## Freezing speed and final state of a melt undercooled by 200 K, from an entropy functional

### Question

A melted layer of contact metal, nickel in the case I have in mind, is undercooled by 200 K and starts to freeze from one side. I want to describe it with the entropy functional

$$S=\int\left[s(e,\phi)-\frac{\varepsilon^2}{2}|\nabla\phi|^2\right]dV,\qquad e=cT+L\,p(\phi),$$

where $\phi=1$ is the liquid and $\phi=0$ the solid. Energies and entropies are per unit volume, and $c$, $L$ and the density are the same constants in both phases. My interpolation and double-well functions are

$$p(\phi)=\phi^2(3-2\phi),\qquad g(\phi)=\phi^2(1-\phi)^2 .$$

I replace the nickel by a model metal. Apart from the undercooling, every value in this table is an assumed parameter, so the results belong to the model.

| Quantity | Assumed value |
|---|---|
| melting temperature $T_m$ | 1700 K |
| latent heat $L$ | 2 × 10⁹ J/m³ |
| heat capacity $c$ | 5 × 10⁶ J/(m³ K) |
| free energy $\sigma$ of the flat interface at $T_m$ | 0.3 J/m² |
| interface width $w$, from $\phi=1/10$ to $\phi=9/10$ | 2 nm |
| relaxation coefficient $\tau$ | 2 × 10⁻⁵ J s/(K m³) |

1. Which equations for $\phi$ and $T$ are consistent with nonnegative entropy production, and what is the sign of the driving term?
2. Suppose a heat sink keeps the whole layer at $T_0=T_m-\Delta T$, with $\Delta T$ = 200 K. How fast does a flat front move, and how much heat must the sink take up?
3. Suppose instead that the layer is thermally isolated. What are its final temperature and solid fraction?

---

### Answer

With the sink, the front advances into the liquid at 21.4 m/s and the sink takes up 4.28 × 10¹⁰ W/m². Without it, the layer ends at $T_m$ with a solid fraction of 0.500. The derivation follows.

#### 1. The entropy density

At fixed $\phi$, thermodynamics requires

$$\left(\frac{\partial s}{\partial e}\right)_\phi=\frac1T=\frac{c}{e-Lp(\phi)} .$$

Integrating over $e$ leaves a free function $h(\phi)$:

$$s=c\ln\frac{e-Lp(\phi)}{cT_m}+h(\phi).$$

At $T=T_m$ the logarithm vanishes, so the free energy density $f=e-Ts$ is $cT_m+Lp-T_mh$. Solid and liquid coexist at $T_m$ if $f$ is equal at $\phi=0$ and $\phi=1$, which requires $h(1)-h(0)=L/T_m$. I choose

$$h(\phi)=\frac{L}{T_m}p(\phi)-W g(\phi),\qquad W>0 .$$

This meets the condition and gives $f(T_m,\phi)=cT_m+T_mWg(\phi)$, a double well with equal minima. Differentiating $s$ at fixed $e$, not at fixed $T$, gives

$$\left(\frac{\partial s}{\partial\phi}\right)_e=-\frac{Lp'}{T}+\frac{Lp'}{T_m}-Wg'
=-Wg'(\phi)-Lp'(\phi)\left(\frac1T-\frac1{T_m}\right).$$

#### 2. The equations of motion

Energy conservation reads $e_t=-\nabla\cdot\mathbf q$, with heat flux $\mathbf q$. Take an isolated sample, with $\mathbf n\cdot\mathbf q=0$ and $\mathbf n\cdot\nabla\phi=0$ on its surface. Integration by parts then gives

$$\frac{dS}{dt}=\int\left\{\mathbf q\cdot\nabla\frac1T+\left[\varepsilon^2\nabla^2\phi+\left(\frac{\partial s}{\partial\phi}\right)_e\right]\phi_t\right\}dV .$$

Nonnegative production does not by itself select one pair of laws. It is satisfied by the choice that makes each term a square: $\mathbf q=-k\nabla T$ with $k>0$, and $\tau\phi_t$ equal to the square bracket with $\tau>0$. Then

$$\frac{dS}{dt}=\int\left[\frac{k|\nabla T|^2}{T^2}+\tau\phi_t^2\right]dV\ge0,$$

and the equations are

$$\boxed{\tau\phi_t=\varepsilon^2\nabla^2\phi-Wg'(\phi)-Lp'(\phi)\left(\frac1T-\frac1{T_m}\right)}$$

$$\boxed{cT_t+Lp'(\phi)\phi_t=\nabla\cdot(k\nabla T)}$$

Below $T_m$ the bracket $1/T-1/T_m$ is positive. Since $p'=6\phi(1-\phi)\ge0$ between the phases, the last term of the first equation lowers $\phi$, towards the solid. In the second equation, $\phi_t<0$ makes $-Lp'\phi_t$ a heat source, which is the release of latent heat.

#### 3. Fixing $\varepsilon^2$ and $W$ from the interface

For a flat interface at rest at $T_m$, the first equation is $\varepsilon^2\phi''=Wg'$. Multiply by $\phi'$ and integrate from the bulk solid, where $\phi'$ and $g$ vanish:

$$\frac{\varepsilon^2}{2}\phi'^2=Wg\quad\Rightarrow\quad \phi'=\frac{\phi(1-\phi)}{\ell},\qquad \ell=\frac{\varepsilon}{\sqrt{2W}} .$$

With the solid on the left, the solution is

$$\phi(x)=\frac{1}{1+e^{-x/\ell}} .$$

It passes $\phi=1/10$ at $x=-\ell\ln9$ and $\phi=9/10$ at $x=+\ell\ln9$. Therefore $w=2\ell\ln9$, and

$\ell$ = (2 nm)/(2 ln 9) = 0.455 nm.

The excess free energy per area is

$$\sigma=T_m\int_{-\infty}^{\infty}\left[Wg+\frac{\varepsilon^2}{2}\phi'^2\right]dx
=T_m\varepsilon^2\int_0^1\frac{\phi(1-\phi)}{\ell}\,d\phi=\frac{T_m\varepsilon^2}{6\ell}.$$

Solving for the two coefficients:

$$\varepsilon^2=\frac{6\sigma\ell}{T_m},\qquad W=\frac{\varepsilon^2}{2\ell^2}=\frac{3\sigma}{T_m\ell}.$$

- $\varepsilon^2$ = 6 × (0.3 J/m²) × (0.455 nm)/(1700 K) = 4.82 × 10⁻¹³ J/(K m)
- $W$ = 3 × (0.3 J/m²)/[(1700 K) × (0.455 nm)] = 1.16 × 10⁶ J/(K m³)

Both coefficients carry a kelvin in the denominator because they belong to an entropy, not to a free energy.

#### 4. Front speed at a fixed temperature

The layer is held at $T_0$ = 1700 K − 200 K = 1500 K. Define

$$\Delta=\frac1{T_0}-\frac1{T_m}=\frac{\Delta T}{T_0T_m}.$$

- $\Delta$ = (200 K)/[(1500 K) × (1700 K)] = 7.84 × 10⁻⁵ K⁻¹
- $L\Delta$ = (2 × 10⁹ J/m³) × (7.84 × 10⁻⁵ K⁻¹) = 1.57 × 10⁵ J/(K m³)

**Does the liquid ahead of the front persist?** Put $\phi=1+u$ with a small uniform $u$. The first equation becomes, to first order,

$$\tau u_t=-(2W-6L\Delta)\,u .$$

The disturbance decays if $L\Delta<W/3$. Here $W/3$ = 3.88 × 10⁵ J/(K m³), so the condition holds. In terms of undercooling, it holds up to 421 K in this model.

**The moving front.** Try the same profile, now moving with speed $V$ towards the liquid:

$$\phi=\frac{1}{1+e^{-z/\ell}},\qquad z=x-Vt .$$

Its derivatives are

$$\phi_t=-\frac{V}{\ell}\phi(1-\phi),\qquad \phi_{xx}=\frac{1}{\ell^2}\phi(1-\phi)(1-2\phi).$$

Use $g'=2\phi(1-\phi)(1-2\phi)$ and divide the first equation by $\phi(1-\phi)$:

$$-\frac{\tau V}{\ell}=\left(\frac{\varepsilon^2}{\ell^2}-2W\right)(1-2\phi)-6L\Delta .$$

The round bracket vanishes because $\varepsilon^2=2W\ell^2$. What remains contains no $\phi$, so the trial profile solves the equation at every point, with

$$\boxed{V=\frac{6\ell L}{\tau}\left(\frac1{T_0}-\frac1{T_m}\right)}$$

Inserting the values:

$V$ = 6 × (0.455 nm) × (1.57 × 10⁵ J/(K m³))/(2 × 10⁻⁵ J s/(K m³)) = **21.4 m/s**.

The positive sign means that the solid grows. If $\Delta$ were replaced by its first-order form $\Delta T/T_m^2$, the result would be multiplied by $T_0/T_m$ = 0.882, giving 18.9 m/s.

The front speed rises more steeply than in proportion to the undercooling, so the first-order form falls increasingly short of it. The figure shows both speeds against $\Delta T$, with $T_m$ = 1700 K, $L$, $\tau$ and $\ell$ held at the values used above; the vertical line marks $\Delta T$ = 200 K.

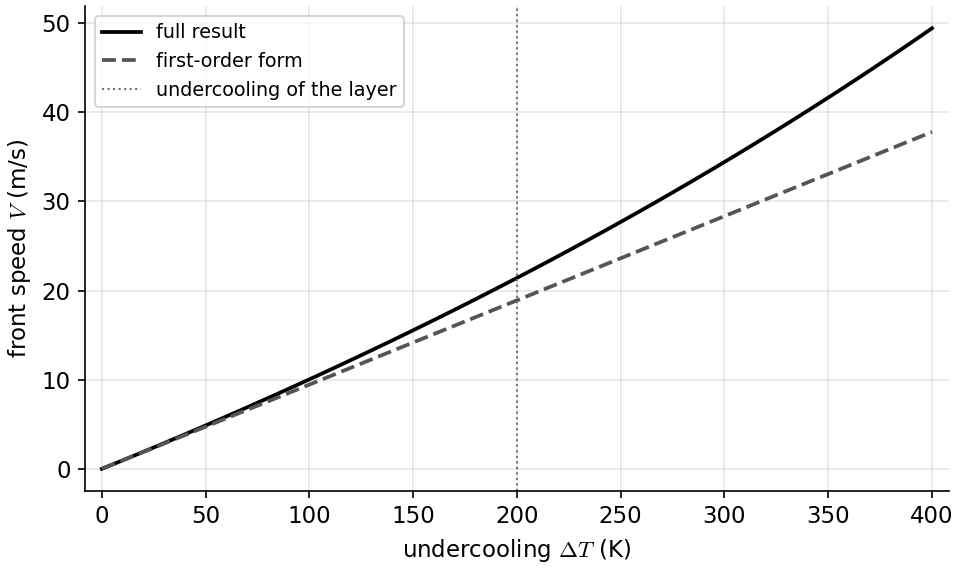

#### 5. Heat taken up by the sink

At uniform, constant $T_0$, the terms $cT_t$ and $\nabla\cdot(k\nabla T)$ vanish. The sink must therefore remove $-Lp'\phi_t$ per unit volume and time. Across the front this adds up to

$$\int_{-\infty}^{\infty}(-Lp'\phi_t)\,dx=LV\int_0^1p'(\phi)\,d\phi=LV .$$

$LV$ = (2 × 10⁹ J/m³) × (21.4 m/s) = **4.28 × 10¹⁰ W/m²**.

**Entropy check.** Let the sink itself be at $T_0$, so that the transfer of heat to it produces no entropy. Per unit front area, the sink gains entropy at the rate $LV/T_0$, while the metal loses $LV/T_m$ as liquid turns into solid. The net rate is $LV\Delta$. The production term in section 2 must give the same rate:

$$\int_{-\infty}^{\infty}\tau\phi_t^2\,dx=\tau V^2\int_{-\infty}^{\infty}\phi'^2\,dx=\frac{\tau V^2}{6\ell}=LV\Delta .$$

The last step uses the boxed speed. Both routes give 3.36 × 10⁶ W/(m² K).

#### 6. The isolated layer

Now no heat leaves. Let a fraction $f_s$ of the volume be solid and let the temperature be uniform. I count the two bulk phases and leave the entropy of the interface out. Energy conservation from the fully liquid start gives

$$cT=cT_0+Lf_s .$$

From section 1, with $g=0$ in both phases, the mean entropy density is

$$\bar s=c\ln\frac{T}{T_m}+(1-f_s)\frac{L}{T_m},\qquad
\frac{d\bar s}{df_s}=L\left(\frac1T-\frac1{T_m}\right).$$

The entropy rises with $f_s$ while $T<T_m$ and falls once $T>T_m$. Its maximum is at $T=T_m$, provided that the solid fraction found there is below 1:

$$\boxed{f_s=\frac{c\,\Delta T}{L}}$$

$f_s$ = (5 × 10⁶ J/(m³ K)) × (200 K)/(2 × 10⁹ J/m³) = **0.500**.

This is below 1, so the equilibrium state is a mixture of solid and liquid at **1700 K**. Complete freezing would take the layer to $T_0+L/c$ = 1900 K, which lies above $T_m$, and the entropy would be lower than at the maximum.

The entropy gained between the liquid start and this equilibrium is

$$\Delta\bar s=c\left[\ln\frac{T_m}{T_0}-\frac{\Delta T}{T_m}\right],$$

which amounts to 3.76 × 10⁴ J/(K m³). It is positive, as the second law requires for an isolated layer.